# Dark-line displacement from an unbalanced alternating phase mask

## Problem

An alternating phase mask has equally spaced openings whose transmitted fields alternate in sign. All lengths below are at wafer scale.

- Distance between the centres of adjacent openings: $p=$ 200 nm, so the mask period is $2p$.
- Width of every opening: $w=$ 100 nm.
- Vacuum wavelength: $\lambda=$ 248 nm. The image forms in a medium of index 1.
- The unetched openings have amplitude $t_1=1$. The etched ones have amplitude $-t_2e^{i\varepsilon}$, with an amplitude loss of 8 percent, so $t_2=$ 0.92.
- Numerical aperture: 0.75.

Find:

1. the displacement of the dark lines in focus for $\varepsilon=0$;
2. the displacement at defocus $z=\pm$150 nm for a phase error $\varepsilon=$ 0.05 rad;
3. the width of the etched openings that removes the zeroth order at $\varepsilon=0$, with the unetched width kept, and the displacement that returns at $z=\pm$150 nm when $\varepsilon=$ 0.05 rad.

## Premises

I represent the mask's electromagnetic response by one uniform effective amplitude per opening, and zero field between openings. In part 3 I keep these amplitudes fixed while the width changes.

The illumination is coherent, at normal incidence, with the electric field parallel to the lines. The image fields of all orders are then parallel and add as scalars. The lens has no aberrations and gives every order inside its pupil the same amplitude factor, which I drop.

The time factor is $e^{-i\omega t}$, and $z$ grows along the direction of propagation, with $z=0$ in focus. A dark line's position means the position of its intensity minimum.

## Solution

### Which orders reach the wafer

Order $n$ has direction sine $n\lambda/(2p)$. For $n=\pm1$ its magnitude is 0.620, inside the aperture. For $n=\pm2$ it is 1.24, outside, and higher orders lie further out. So I have three beams: $n=0,\pm1$.

### Their amplitudes

I centre an unetched opening of width $w_1$ at $x=0$ and an etched one of width $w_2$ at $x=p$. The Fourier coefficient is

$$c_n=\frac{1}{2p}\left[t_1\int_{-w_1/2}^{w_1/2}e^{-i\pi nx/p}\,dx-t_2e^{i\varepsilon}\int_{p-w_2/2}^{p+w_2/2}e^{-i\pi nx/p}\,dx\right].$$

For $n=\pm1$ the shift by $p$ contributes a factor $-1$, which turns the difference into a sum:

$$c_0=\frac{t_1w_1-t_2e^{i\varepsilon}w_2}{2p},\qquad c_{\pm1}=c_1=\frac{1}{\pi}\left[t_1\sin\frac{\pi w_1}{2p}+t_2e^{i\varepsilon}\sin\frac{\pi w_2}{2p}\right].\tag{1}$$

### The defocused image

The two first orders acquire the same phase in defocus. I factor it out, since it does not affect the intensity. The remaining phase of the zeroth order relative to the first is

$$\psi=\frac{2\pi z}{\lambda}\left[1-\sqrt{1-\left(\frac{\lambda}{2p}\right)^2}\right],\tag{2}$$

and the field is

$$E(x)=c_0e^{i\psi}+2c_1\cos\frac{\pi x}{p}.$$

Dividing by $c_1$ and separating real and imaginary parts gives

$$\frac{|E|^2}{|c_1|^2}=4\left(\cos\frac{\pi x}{p}+g\right)^2+\left[\operatorname{Im}\frac{c_0e^{i\psi}}{c_1}\right]^2,\qquad g=\frac12\operatorname{Re}\frac{c_0e^{i\psi}}{c_1}.$$

The second term does not depend on $x$. For $|g|<1$ the minima therefore satisfy $\cos(\pi x/p)=-g$. Near $x=p/2$ and $x=3p/2$ they lie at

$$x=\frac p2+\delta,\qquad x=\frac{3p}{2}-\delta,\qquad \delta=\frac p\pi\arcsin g.\tag{3}$$

Adjacent dark lines move in opposite directions. Their spacing is $p-2\delta$ across the etched opening and $p+2\delta$ across the unetched one.

### Equal widths and small imbalance

With $w_1=w_2=w$, equation (1) gives

$$g=\frac{\pi w}{4p\sin(\pi w/2p)}\operatorname{Re}\left[\frac{t_1-t_2e^{i\varepsilon}}{t_1+t_2e^{i\varepsilon}}\,e^{i\psi}\right].\tag{4}$$

For $t_1$ and $t_2$ near 1 and small $\varepsilon$, the numerator is already first order in the imbalance. To that order I replace the denominator by 2 and $\arcsin g$ by $g$:

$$\delta\simeq\frac{w}{8\sin(\pi w/2p)}\operatorname{Re}\left[(t_1-t_2e^{i\varepsilon})e^{i\psi}\right].\tag{5}$$

The magnitude of the right-hand side is the size of the opposite displacements. Expanding the real part shows how they vary through focus:

$$\operatorname{Re}\left[(t_1-t_2e^{i\varepsilon})e^{i\psi}\right]=(t_1-t_2\cos\varepsilon)\cos\psi+t_2\sin\varepsilon\sin\psi.\tag{6}$$

The first term is even in $z$ and the second is odd.

### Part 1: amplitude loss in focus

Here $\varepsilon=\psi=0$. The prefactor in (5) is

$$\frac{w}{8\sin(\pi w/2p)}=\text{ }$$ 17.7 nm.

Multiplying by $t_1-t_2=$ 0.080 gives $\delta\simeq$ 1.41 nm. Equations (3) and (4), which keep the full denominator and the arcsine, give $\delta=$ 1.47 nm.

With the latter value, the dark-line spacing alternates between 197.05 nm across the etched opening and 202.95 nm across the unetched one.

### Part 2: phase error and defocus

At $z=+$150 nm, equation (2) gives $\psi=$ 0.819 rad. At the opposite defocus $\psi$ changes sign. I insert both values:

| $z$ (nm) | $\delta$ from (5) (nm) | $\delta$ from (3) and (4) (nm) |
|---|---|---|
| $+$150 | 1.57 | 1.65 |
| $-$150 | 0.387 | 0.363 |

The two terms of (6) add at positive defocus and oppose each other at negative defocus, so the displacement is larger on the positive side.

### Part 3: width bias

At $\varepsilon=0$, equation (1) gives $c_0=0$ when

$$t_1w_1=t_2w_2.\tag{7}$$

Keeping $w_1=$ 100 nm requires

$$w_2=\frac{t_1}{t_2}w_1,$$

which is 108.7 nm. The etched opening must be widened by 8.70 nm at wafer scale. Then $E=2c_1\cos(\pi x/p)$, and the dark lines stay at $p/2$ and $3p/2$ at every defocus within the model.

With a phase error, the same widths leave

$$c_0=\frac{t_1w_1}{2p}\left(1-e^{i\varepsilon}\right)\simeq-\frac{i\varepsilon t_1w_1}{2p}.$$

To first order in $\varepsilon$, $c_1$ can be taken as real, so $\delta$ is proportional to $\varepsilon\sin\psi$ and is odd in $z$. Using the full coefficients (1) in (3), I find $\delta=$ 0.652 nm at $z=+$150 nm and $\delta=$ −0.652 nm at $z=-$150 nm.

With the same phase error of 0.05 rad, equal widths give a displacement that is lopsided about focus, while the widened etched opening gives one that passes through zero in focus and changes sign with $z$. The plot shows $\delta$ from (3) with the full coefficients (1) against defocus, for $p=$ 200 nm, $w_1=$ 100 nm, $\lambda=$ 248 nm and $t_2=$ 0.92. The remaining curve, for equal widths without phase error, is symmetric about focus and largest there.

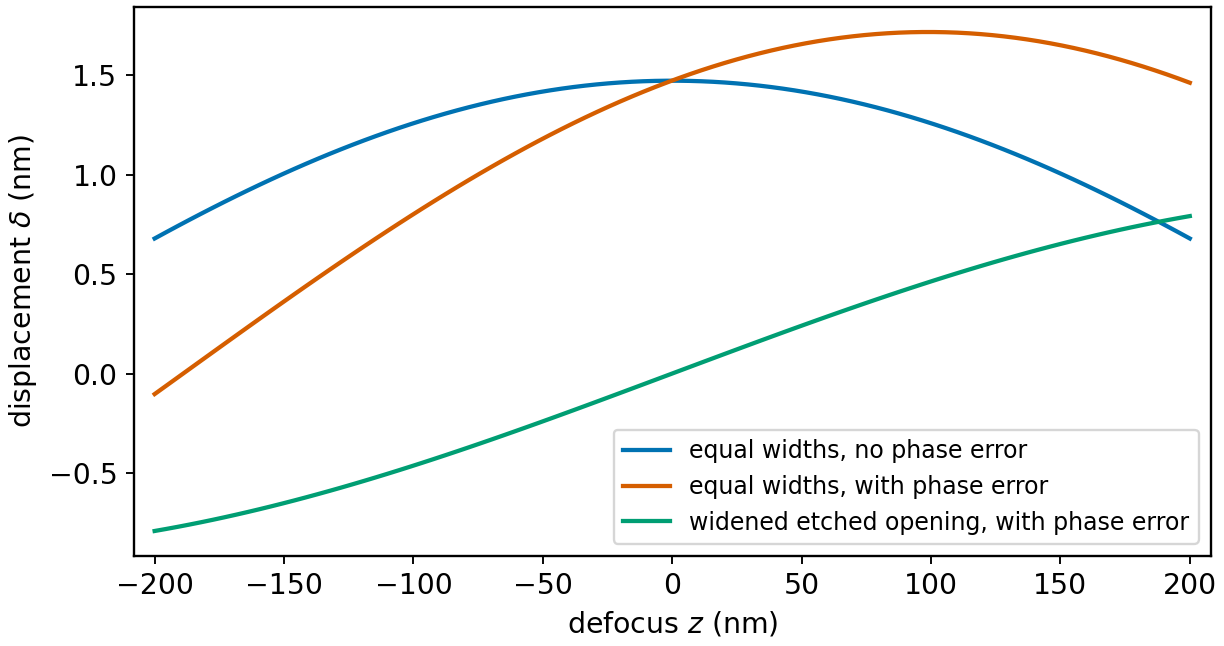

## Answers

1. In focus, adjacent dark lines move oppositely by 1.47 nm; the first-order formula (5) gives 1.41 nm.
2. With the phase error, the displacement is 1.65 nm at positive defocus and 0.363 nm at negative defocus.
3. An etched width of 108.7 nm removes the zeroth order at $\varepsilon=0$. With the phase error, displacements of 0.652 nm and −0.652 nm return at positive and negative defocus.